Rationality of k in the Tremblay–Turbiner–Winternitz system

1. The spectrum for arbitrary k

A particle of mass m moves in the plane wedge r > 0, 0 < φ < π/(2k), with k > 0 and

H = −(ħ²/2m)∇² + mω²r²/2 + (ħ²k²/2mr²) ( a(a−1)/cos²(kφ) + b(b−1)/sin²(kφ) ).   (1)

We take a, b ≥ 3/2, so that at each wall one of the two local solutions is square integrable and the other is not, and we require the wave function to be regular at r = 0. The assumption to be examined is that k is a ratio of integers. We first carry the solution as far as it goes without that assumption.

With x = mωr²/ħ and θ = kφ, the area element is proportional to dx dθ, with 0 < θ < π/2, and

H/ħω = −2(x∂²/∂x² + ∂/∂x) + x/2 + A/(2x),

A = k² ( −∂²/∂θ² + a(a−1)/cos²θ + b(b−1)/sin²θ ).   (2)

The operator A commutes with H, so H and A are two integrals of motion. By a third integral we mean an operator that commutes with H but not with A, and that therefore cannot be a function of these two.

Labels of functions and eigenvalues will be written in square brackets. Extracting the factor cos^a θ sin^b θ turns the eigenvalue equation of A into Jacobi's equation in z = cos 2θ. Its solutions are

Φ[n] = cos^a θ sin^b θ P[n](z),   AΦ[n] = Λ[n]² Φ[n],

Λ[n] = k s[n],   s[n] = 2n + a + b,   (3)

where n = 0, 1, 2, … and P[n] is the Jacobi polynomial of degree n with parameters (b − 1/2, a − 1/2). On a function with angular factor Φ[n], H/ħω acts as the radial operator

h(Λ) = −2(x∂²/∂x² + ∂/∂x) + x/2 + Λ²/(2x)

with Λ = Λ[n]. For any Λ > 0, Laguerre's equation gives

R[N,Λ] = x^(Λ/2) e^(−x/2) L[N,Λ](x),   h(Λ)R[N,Λ] = (2N + 1 + Λ)R[N,Λ].   (4)

Here L[N,Λ] is the Laguerre polynomial of degree N = 0, 1, 2, … and order Λ, and the norm is ∫R² dx = Γ(N + Λ + 1)/N!. The products Ψ[N,n] = R[N,Λ[n]] Φ[n] form a complete orthogonal set, with energies

E[N,n] = ħω ( 2N + 1 + k(2n + a + b) ).   (5)

Nothing so far depends on whether k is rational. The spectrum (5) therefore receives no correction when the assumption is dropped.

2. The ladder operators

For the radial functions define

K(Λ) = −(Λ + 1) ∂/∂x + Λ(Λ + 1)/(2x) − ε/2,   ε = 2N + 1 + Λ.

Acting on R[N,Λ], it leaves the factor x^(Λ/2) e^(−x/2) and replaces the polynomial L by −(Λ + 1)L′ − NL. By Laguerre's equation this equals x(L″ − L′), and the Laguerre recurrences give L″ − L′ = L[N−1,Λ+2]. Hence

K(Λ) R[N,Λ] = R[N−1,Λ+2],   (6)

and the result is zero for N = 0. One step removes a radial node and raises the order by 2. It leaves 2N + 1 + Λ unchanged, so the same ε serves in every step of a chain.

For the angular functions we use the differentiation formula of the Jacobi polynomials, which with s = s[n] reads

(s + 1)(1 − z²) P′[n] = (n + a + b) ( (b − a + (s + 1)z) P[n] − 2(n + 1) P[n+1] ).

Restoring the factor cos^a θ sin^b θ gives

J(s) = (s + 1) sin 2θ ∂/∂θ + s(s + 1) cos 2θ + (b − a)(a + b − 1),

J(s) Φ[n] = 4(n + 1)(n + a + b) Φ[n+1].   (7)

One angular step raises s by 2, and thus raises Λ[n] by 2k.

Choose coprime positive integers p and q, and define X on each eigenfunction as p radial steps combined with q angular steps:

XΨ[N,n] = K(Λ + 2p − 2) ⋯ K(Λ + 2) K(Λ) J(s + 2q − 2) ⋯ J(s + 2) J(s) Ψ[N,n],

where Λ = Λ[n], s = s[n] and ε = E[N,n]/ħω. The definition extends by linearity to finite sums of eigenfunctions. For N < p the result is zero. For N ≥ p, equations (6) and (7) give

XΨ[N,n] = C R[N−p,μ] Φ[n+q],   μ = Λ[n] + 2p,   (8)

with a positive constant C. This too holds for every k.

3. Where rationality enters

The radial factor in (8) is an eigenfunction of h(μ). The angular factor, however, makes H act as h(Λ[n+q]). The two orders are related by

Λ[n+q] = μ + 2δ,   δ = qk − p.   (9)

The radial ladder advances the order in steps of 2 and the angular ladder in steps of 2k. They arrive at the same value if and only if δ = 0, that is, k = p/q. This matching is the place where the assumption is used.

When it holds, (8) is a multiple of Ψ[N−p,n+q], which by (5) has the same energy as Ψ[N,n]. Then [H, X] = 0. Since X changes the eigenvalue of A, it does not commute with A and is a third integral. The degenerate levels consist of the chains (N, n), (N − p, n + q), (N − 2p, n + 2q), …, along which X moves the state.

When k is irrational, δ is nonzero for every choice of p and q, and no other construction can supply the missing integral. Equal energies in (5) require N − N′ = k(n′ − n), which forces N = N′ and n = n′, so the spectrum is nondegenerate. The matrix elements of an operator that commutes with H vanish between states of different energy. Such an operator is then diagonal in the basis Ψ[N,n] and commutes with A.

4. The correction for δ ≠ 0

Keep p and q fixed and let k differ from p/q. The radial factor in (8) has the eigenvalue 2(N − p) + 1 + μ = E[N,n]/ħω under h(μ). Therefore

(H − E[N,n]) XΨ[N,n] = ħω ( h(μ + 2δ) − h(μ) ) XΨ[N,n].

The two radial operators differ in their centrifugal terms, by ((μ + 2δ)² − μ²)/(2x) = 2δ(μ + δ)/x. The left side is the commutator acting on Ψ[N,n], and ħω/x = ħ²/(mr²), so

[H, X] Ψ[N,n] = (2ħ²/mr²) δ(μ + δ) XΨ[N,n].   (10)

No expansion has been made. The first correction to the conservation law is the part of (10) linear in δ, namely (2ħ²δμ/mr²) XΨ[N,n]. It is the centrifugal energy left over when the two ladders end at different orders. It has two consequences: the energy of the state is shifted, and the state is no longer an eigenstate.

To find the shift we need the mean of 1/x in the normalised function R[N−p,μ]. Apply the Hellmann–Feynman theorem to (4), with the order as the parameter. The derivative of h(μ) is μ/x and that of the eigenvalue is 1, so ⟨1/x⟩ = 1/μ. The mean energy of the normalised state XΨ[N,n] then follows from (10):

⟨H⟩ − E[N,n] = 2ħωδ + 2ħωδ²/μ.   (11)

The first term equals the splitting of the two levels that coincide at k = p/q, since (5) gives

ΔE = E[N−p,n+q] − E[N,n] = 2ħωδ.   (12)

The splitting is independent of N, n, a and b. Each degenerate chain thus opens into a ladder with equal spacings.

The second term of (11) comes from the admixture of other radial states. We derive this admixture for N = p, the lowest radial state that X does not annihilate. The radial factor in (8) is then the nodeless function R[0,μ]. Expand it in the functions R[j,μ+2δ], j = 0, 1, 2, …, which are the radial eigenfunctions that belong to Φ[n+q], with all functions normalised. Rodrigues' formula and j integrations by parts give, for σ > −1,

∫₀^∞ x^σ e^(−x) L[j,ν](x) dx = Γ(σ + 1) (ν − σ)ⱼ / j!,

where (y)ⱼ = y(y + 1)⋯(y + j − 1) and (y)₀ = 1. In the overlap σ = μ + δ and ν = μ + 2δ, so that ν − σ = δ. With the norms from (4), the expansion coefficients are

cⱼ = Γ(μ + δ + 1) (δ)ⱼ / √( j! Γ(μ + 1) Γ(μ + 2δ + 1 + j) ).   (13)

For j ≥ 1 the factor (δ)ⱼ begins as (j − 1)! δ. To first order the admixtures are therefore

cⱼ = δ √( (j − 1)! / (j (μ + 1)ⱼ) ) + O(δ²),

and in particular c₁ = δ/√(μ + 1) + O(δ²). The probability that the image state lies outside the partner level (0, n + q) is

W = 1 − c₀² = 1 − Γ(μ + δ + 1)² / ( Γ(μ + 1) Γ(μ + 2δ + 1) ).   (14)

In the expansion of ln c₀² the terms linear in δ cancel, and the quadratic terms leave

W = δ² S(μ) + O(δ³),   S(μ) = 1/(μ + 1)² + 1/(μ + 2)² + ⋯,   (15)

where S(μ) is the second derivative of ln Γ at μ + 1.

A bound without expansion follows from (11). The state j lies 2jħω above the partner level, so the second term of (11) must equal 2ħω Σ j cⱼ². Since W is the sum of cⱼ² over j ≥ 1,

W ≤ Σ j cⱼ² = δ²/μ.   (16)

Removing the admixtures does not restore the conservation law. Let Y be the operator that retains the matrix elements of X from each state (N, n) to its partner (N − p, n + q) and discards the rest. At δ = 0 it coincides with X. By (12), [H, Y] = 2ħωδ Y, and the Heisenberg equation gives

⟨Y⟩(t) = e^(2iωδt) ⟨Y⟩(0).   (17)

The expectation value that was constant now keeps its modulus and turns in the complex plane. One full turn takes the time τ = π/(ω|δ|). In units of the oscillator period T = 2π/ω this is τ/T = 1/(2|δ|).

5. Size of the correction for k = √2

For k = √2 the wedge has an opening angle of 63.6°. Multiplying δ = q√2 − p by q√2 + p gives

δ = (2q² − p²)/(p + q√2).

The numerator is a nonzero integer, because √2 is irrational. Hence

|δ| ≥ 1/(p + q√2),   (18)

with equality when 2q² − p² = ±1. The pair (p, q) = (1, 1) satisfies this condition. The map (p, q) → (p + 2q, p + q) reverses the sign of 2q² − p² and multiplies δ by −(√2 − 1), so it generates an infinite sequence of pairs that attain the bound.

For each pair the lowest levels connected by X are (p, 0) and (0, q). Their excitation energies above the ground state are 2ħωp and 2ħωq√2, with mean Ē = ħω(p + q√2). The quantities δ, ΔE, Ē and τ do not depend on the barriers. To evaluate W we assume the model values a = 2 and b = 3, and use (14) with n = 0, so that μ = √2(a + b) + 2p.

(p, q)      δ      ΔE/ħω      Ē/ħω      τ/T      W
(1, 1)      0.414      0.828      2.41      1.21      0.0170
(3, 2)      −0.172      −0.343      5.83      2.91      0.00219
(7, 5)      0.0711      0.142      14.1      7.04      2.33 × 10⁻⁴
(17, 12)      −0.0294      −0.0589      34.0      17.0      2.09 × 10⁻⁵
(41, 29)      0.0122      0.0244      82.0      41.0      1.66 × 10⁻⁶

Consider the pair (7, 5). Its operator X is conserved in the wedge with k = 7/5, whose opening angle is 64.3°. In the wedge with k = √2, the radial ladder ends at the order μ = 21.07, while the angular ladder demands the order 21.21. The levels (7, 0) and (0, 5) are split by 0.142 ħω. The second term of (11) adds 4.79 × 10⁻⁴ ħω to the mean energy of the image state, a fraction 0.00337 of the splitting.

The admixture of the first radial excitation is c₁ = 0.01508 from (13), against 0.01513 at first order. The total weight outside the partner level is W = 2.333 × 10⁻⁴. The leading term of (15) gives 2.341 × 10⁻⁴, and the bound (16) is 2.397 × 10⁻⁴. Thus X carries the state into its partner with a probability that differs from 1 by less than one part in a thousand, while ⟨Y⟩ completes a turn in 7.04 oscillator periods.

Along the sequence, ΔE falls as 1/p and τ grows in proportion to p. Because μ > 2p, the bound (16) makes W fall at least as fast as 1/p³. The operator X contains p + q ladder steps, however, and annihilates every state with N < p. A more slowly turning Y therefore acts on more highly excited states, where the levels are also denser.

As k varies around √2, the weight W of (14) follows the curves shown for three pairs of the sequence, with N = p, n = 0, a = 2 and b = 3. Each curve falls to zero only at its own rational value k = p/q, which appears as a narrow dip on the logarithmic scale. The dips close in on k = √2 from alternate sides without reaching it, so that W there is smaller for each successive pair but never zero.

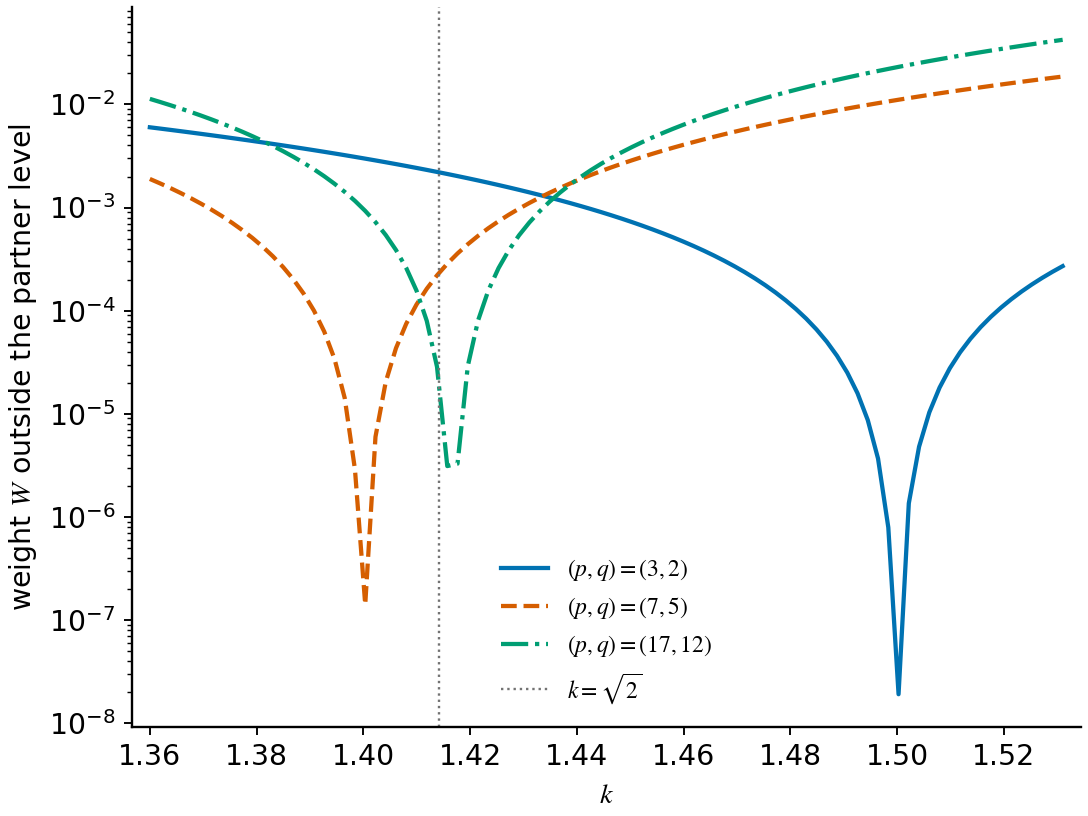

To compare the splitting with the level density, consider all states with excitation energy at most E*. They are the lattice points in the triangle N + n√2 ≤ E*/(2ħω), N ≥ 0, n ≥ 0. Their number is the area E*²/(8√2 ħ²ω²), up to a boundary term that grows at most linearly in E*. The derivative of the area defines the asymptotic mean level spacing

D(E*) = 4√2 ħ²ω²/E*.   (19)

For two distinct states in the triangle, the differences of the labels obey |ΔN| + |Δn|√2 ≤ E*/ħω. The argument that gave (18) applies to integers of either sign, so their energies differ by at least

2ħ²ω²/E* = D(E*)/(2√2).   (20)

If E* is the excitation energy of the level (0, 5), this lower bound is 0.1414 ħω, and the pair (7, 0), (0, 5) lies just above it, at 0.1421 ħω. For every pair of the sequence, equality in (18) gives |ΔE| = 2ħ²ω²/Ē, and hence

|ΔE|/D(Ē) = 1/(2√2) = 0.354.   (21)

At k = √2 the splitting left by the loss of rationality can thus be made as small as desired in units of ħω, but it remains the same fraction of the mean level spacing at the energy where the pair first appears.